# Period-two cyclic shape invariance

## 1. Premises and conventions

A particle of constant mass $m$ moves on the whole line with coordinate $y$. The scaled coordinate $x=\sqrt{2m}\,y/\hbar$ turns the kinetic energy into $-d^2/dx^2$, so $x^2$ has the dimension of an inverse energy. A prime denotes $d/dx$.

For two real superpotentials $W_j(x)$, $j=0,1$, define

$$A_j=\frac{d}{dx}+W_j,\qquad A_j^\dagger=-\frac{d}{dx}+W_j .$$

Since $(W_j\psi)'-W_j\psi'=W_j'\psi$, their products are

$$H_j\equiv A_j^\dagger A_j=-\frac{d^2}{dx^2}+W_j^2-W_j',\qquad A_jA_j^\dagger=-\frac{d^2}{dx^2}+W_j^2+W_j'. \tag{1}$$

The derivation rests on three premises.

**(i)** The chain of partners closes after two steps, with constant remainders $w_0$ and $w_1$:

$$A_0A_0^\dagger=H_1+w_0,\qquad A_1A_1^\dagger=H_0+w_1. \tag{2}$$

**(ii)** Both remainders are positive energies. Their sum is written $\Omega=w_0+w_1$.

**(iii)** A wave function $\psi$ is admissible for $H_j$ if $\psi$ and $H_j\psi$ are square integrable and $\psi$ obeys the connection condition (7), stated in Section 4.

## 2. Solving the closure conditions

Inserting (1) into (2) cancels the second derivatives and leaves two coupled Riccati equations:

$$W_0^2-W_1^2+(W_0+W_1)'=w_0,\qquad W_1^2-W_0^2+(W_0+W_1)'=w_1 .$$

Their sum and difference form the equivalent pair

$$2(W_0+W_1)'=\Omega,\qquad 2(W_0+W_1)(W_0-W_1)=w_0-w_1 .$$

The first integrates to $W_0+W_1=\Omega(x-x_0)/2$, and we place the origin at $x_0$. The second is then algebraic, so

$$W_0+W_1=\frac{\Omega x}{2},\qquad W_0-W_1=\frac{w_0-w_1}{\Omega x}. \tag{3}$$

Half the sum and half the difference give

$$\boxed{W_{0,1}=\frac{(w_0+w_1)\,x}{4}\pm\frac{w_0-w_1}{2(w_0+w_1)\,x}} \tag{4}$$

with the upper sign for $W_0$. We use these expressions for all $x\neq0$. In compact form,

$$W_j=\frac{\Omega x}{4}+\frac{g_j}{x},\qquad g_0=-g_1=g=\frac{w_0-w_1}{2\Omega},\qquad |g|<\frac12, \tag{5}$$

where the inequality follows from premise (ii). Exchanging $w_0$ and $w_1$ reverses $g$ and turns $W_0$ into $W_1$; a second exchange restores $W_0$. The partners therefore have the same shape, with a parameter map of period two.

## 3. The potentials

From (5),

$$W_j^2=\frac{\Omega^2x^2}{16}+\frac{g_j\Omega}{2}+\frac{g_j^2}{x^2},\qquad W_j'=\frac{\Omega}{4}-\frac{g_j}{x^2}.$$

The constant in $V_j=W_j^2-W_j'$ is $\Omega(2g_j-1)/4$, which equals $-w_1/2$ for $j=0$ and $-w_0/2$ for $j=1$. Hence

$$V_j=\frac{\Omega^2x^2}{16}+\frac{g_j(g_j+1)}{x^2}-\frac{w_{1-j}}{2}. \tag{6}$$

Each potential is an oscillator with an inverse-square term. Because $g_j+1>0$, that term has the sign of $g_j$. For $w_0<w_1$ it is attractive in $V_0$ and repulsive in $V_1$.

## 4. The connection at the origin

Near $x=0$ the leading behaviour of a solution of $H_j\psi=E\psi$ is $|x|^s$, with $s(s-1)=g_j(g_j+1)$. The roots are $s=-g_j$ and $s=1+g_j$. By (5) both exceed $-1/2$, so both behaviours are square integrable and normalisability does not choose between them. We complete the definition of $H_j$ by requiring that

$$P_j[\psi]=|x|^{g_j}\psi\quad\text{and}\quad Q_j[\psi]=|x|^{-g_j}A_j\psi\quad\text{be continuous at }x=0. \tag{7}$$

For a solution with leading terms $a|x|^{-g_j}+b\,x|x|^{g_j}$, the limits are $P_j\to a$ and $Q_j\to(1+2g_j)b$. Condition (7) thus demands the same $a$ and the same $b$ on both sides.

This condition makes $H_j$ symmetric. Integrating by parts on each half-line expresses $\langle\phi|H_j\psi\rangle-\langle H_j\phi|\psi\rangle$ through boundary values of

$$\phi^*\psi'-\phi^{*\prime}\psi=P_j[\phi]^*\,Q_j[\psi]-Q_j[\phi]^*\,P_j[\psi].$$

By (7), the contributions from the two sides of the origin cancel. Those at infinity vanish because $V_j$ is bounded below at large $|x|$ (Weyl's limit-point case).

## 5. Building the levels

**Zero modes.** The equation $A_ju_j=0$ reads $u_j'/u_j=-W_j$ and has the even solution

$$u_j=|x|^{-g_j}e^{-\Omega x^2/8}. \tag{8}$$

It is square integrable because $2g_j<1$ and $\Omega>0$. It obeys (7), since $P_j[u_j]$ is a Gaussian and $Q_j[u_j]=0$. Both $H_0$ and $H_1$ therefore have the eigenvalue zero.

**Intertwining.** Let $\phi$ be an admissible eigenfunction of $H_1$ with energy $E\ge0$, and put $\psi=A_0^\dagger\phi$. By (2),

$$H_0\psi=A_0^\dagger\,(A_0A_0^\dagger)\,\phi=A_0^\dagger(H_1+w_0)\phi=(E+w_0)\psi .$$

The function $\psi$ is not zero, because $A_0\psi=(E+w_0)\phi$ and $E+w_0>0$.

**Admissibility.** Equation (3) gives $A_0^\dagger=-A_1+\Omega x/2$. Therefore

$$P_0[\psi]=-Q_1[\phi]+\frac{\Omega}{2}\,x|x|^{2g}P_1[\phi],\qquad Q_0[\psi]=(E+w_0)P_1[\phi].$$

The factor $x|x|^{2g}$ tends to zero since $1+2g>0$, so $\psi$ inherits (7) from $\phi$. A finite $P_0[\psi]$ makes $\psi$ square integrable near the origin. Starting from (8), each step produces a finite sum of powers times the same Gaussian, which is square integrable at infinity.

**Recursion.** The same argument with the indices exchanged carries eigenfunctions of $H_0$ into those of $H_1$. Writing $E_n^{(j)}$ for the levels of $H_j$ so constructed,

$$E_0^{(j)}=0,\qquad E_{n+1}^{(0)}=E_n^{(1)}+w_0,\qquad E_{n+1}^{(1)}=E_n^{(0)}+w_1 .$$

Thus $E_1^{(0)}=w_0$, and two steps give $E_{n+2}^{(0)}=E_n^{(0)}+\Omega$. By induction,

$$E_{2k}^{(0)}=k\Omega,\qquad E_{2k+1}^{(0)}=k\Omega+w_0,\qquad k=0,1,2,\dots \tag{9}$$

The first three eigenfunctions of $H_0$, unnormalised, are

$$\psi_0=u_0,\qquad \psi_1=A_0^\dagger u_1=\frac{\Omega x}{2}\,u_1,\qquad \psi_2=A_0^\dagger A_1^\dagger u_0=\Big(\frac{\Omega^2x^2}{4}-w_1\Big)u_0 .$$

Each $A_j^\dagger$ reverses parity, so $\psi_n$ has parity $(-1)^n$.

## 6. Proof that no level is missed

On $x>0$ put $z=\Omega x^2/4$ and $\psi=x^se^{-z/2}f(z)$, with $s=-g$ or $s=1+g$. The prefactor $p=x^se^{-z/2}$ satisfies

$$\frac{p'}{p}=\frac{s}{x}-\frac{\Omega x}{4},\qquad \frac{p''}{p}=\frac{s(s-1)}{x^2}-\frac{\Omega(2s+1)}{4}+\frac{\Omega^2x^2}{16}.$$

Also $f'=(\Omega x/2)f_z$ and $f''=\Omega zf_{zz}+(\Omega/2)f_z$. In $H_0\psi=E\psi$ the terms of $p''/p$ in $x^2$ and $x^{-2}$ cancel those of (6), leaving

$$zf_{zz}+\Big(s+\frac12-z\Big)f_z+\frac{E-E_s}{\Omega}\,f=0,\qquad E_s=\frac{\Omega(2s+1)}{4}-\frac{w_1}{2}.$$

For $E=E_s+k\Omega$ this is Laguerre's equation, solved by the polynomial $L_k^{(s-1/2)}(z)$. Define $\nu=g+\tfrac12=w_0/\Omega$, so that $0<\nu<1$. The root $s=-g$ gives $E_s=0$ and Laguerre index $-\nu$. The root $s=1+g$ gives $E_s=w_0$ and index $\nu$. Continue the first family evenly and the second oddly:

$$\Psi_{2k}=|x|^{-g}e^{-z/2}L_k^{(-\nu)}(z),\qquad \Psi_{2k+1}=x|x|^{g}e^{-z/2}L_k^{(\nu)}(z). \tag{10}$$

The even functions have $b=0$ and a common $a$ on the two sides; the odd ones have $a=0$ and a common $b$. Both obey (7), and their energies are those of (9).

Under the change of variable, $x^{2s}e^{-z}\,dx$ is proportional to the Laguerre weight $z^{s-1/2}e^{-z}\,dz$, which gives the norm

$$\int_{-\infty}^{\infty}\Psi_n^2\,dx=\Big(\frac{4}{\Omega}\Big)^{s+1/2}\,\frac{\Gamma(k+s+\frac12)}{k!}.$$

Laguerre polynomials are complete for their weight when the index exceeds $-1$, as both $-\nu$ and $\nu$ do. The two families therefore span the even and the odd square-integrable functions.

Since $H_0$ is symmetric, an admissible eigenfunction with any other energy would be orthogonal to this complete set and would vanish. The energies (9) are distinct because $0<w_0<\Omega$, so each level is nondegenerate and $\psi_n$ is proportional to $\Psi_n$.

## 7. Result

Under premises (i) to (iii), the superpotentials are (4) and the whole spectrum of $H_0$ is

$$\boxed{E^{(0)}_n=0,\;w_0,\;w_0+w_1,\;2w_0+w_1,\;2w_0+2w_1,\;\dots}$$

The even and odd states form two ladders of spacing $w_0+w_1$, displaced by $w_0$. Successive gaps alternate as $w_0,w_1,w_0,\dots$ For $H_1$ the two remainders are exchanged. For $w_0=w_1$ the inverse-square term vanishes and the harmonic oscillator is recovered.

The alternation depends on (7). If one instead imposes $a=0$ on each side and leaves the two values of $b$ independent, the half-lines decouple. Each carries the family $s=1+g$, and the spectrum becomes the single, doubly degenerate ladder $w_0+k\Omega$.

To return to the coordinate $y$, define $U_j=V_j+w_{1-j}/2$, which places the zero of energy at the vertex of the parabola:

$$U_j=Ky^2+\frac{C_j}{y^2},\qquad K=\frac{m\Omega^2}{8\hbar^2},\qquad C_j=\frac{\hbar^2}{2m}\,g_j(g_j+1). \tag{11}$$

Writing $K=m\omega^2/2$ gives $\hbar\omega=\Omega/2$, and $z=y^2/\ell^2$ with $\ell=\sqrt{\hbar/(m\omega)}$. Adding $w_{1-j}/2$ to the levels of $H_j$ gives

$$\varepsilon_n^{(j)}=\hbar\omega\Big[n+\frac12-(-1)^ng_j\Big]. \tag{12}$$

The even and odd oscillator levels are thus shifted by equal amounts in opposite directions.

## 8. Numerical illustration

Model a parabolic AlGaAs well with a central spike as one electron in a single band, at zero in-plane momentum, with an assumed constant effective mass of 0.07 $m_e$. The spike is taken to keep its inverse-square form down to $y=0$ and to obey (7). The results below belong to this model.

The required gaps are $w_0$ = 8 meV and $w_1$ = 12 meV. Then $\Omega$ = 20.0 meV and, from (5), $g$ = -0.10. The parabola has $\hbar\omega$ = 10.0 meV, $K$ = 0.0459 meV/nm² and $\ell$ = 10.4 nm.

By (11), the well $U_0$ has an attractive spike with $C_0$ = −49.0 meV nm². Its partner $U_1$ has a repulsive spike with $C_1$ = 59.9 meV nm². Equation (12) gives their levels:

| $n$ | parity | $\varepsilon_n^{(0)}$ (meV) | $\varepsilon_n^{(1)}$ (meV) |
|---|---|---|---|
| 0 | even | 6.0 | 4.0 |
| 1 | odd | 14.0 | 16.0 |
| 2 | even | 26.0 | 24.0 |
| 3 | odd | 34.0 | 36.0 |
| 4 | even | 46.0 | 44.0 |
| 5 | odd | 54.0 | 56.0 |

With the attractive spike the gaps run 8.0 meV, 12.0 meV and so on in alternation. With the repulsive spike they run 12.0 meV, 8.0 meV and so on. In both wells, successive levels of the same parity are 20.0 meV apart.

The four lowest levels of $H_0$, plotted from (9) against $w_0$ at fixed $w_1$ = 12 meV, are equally spaced only at $w_0=w_1$, where the spike vanishes. To the left the spike is attractive, and each odd level approaches the even level below it as $w_0\to0$. To the right the spike is repulsive and the gap $w_0$ is the larger one, while the levels $n=1$ and $n=2$ stay $w_1$ apart throughout.

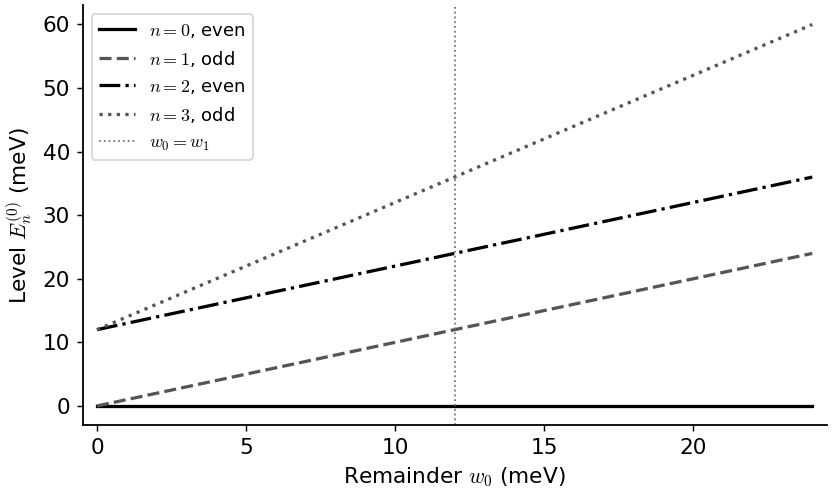

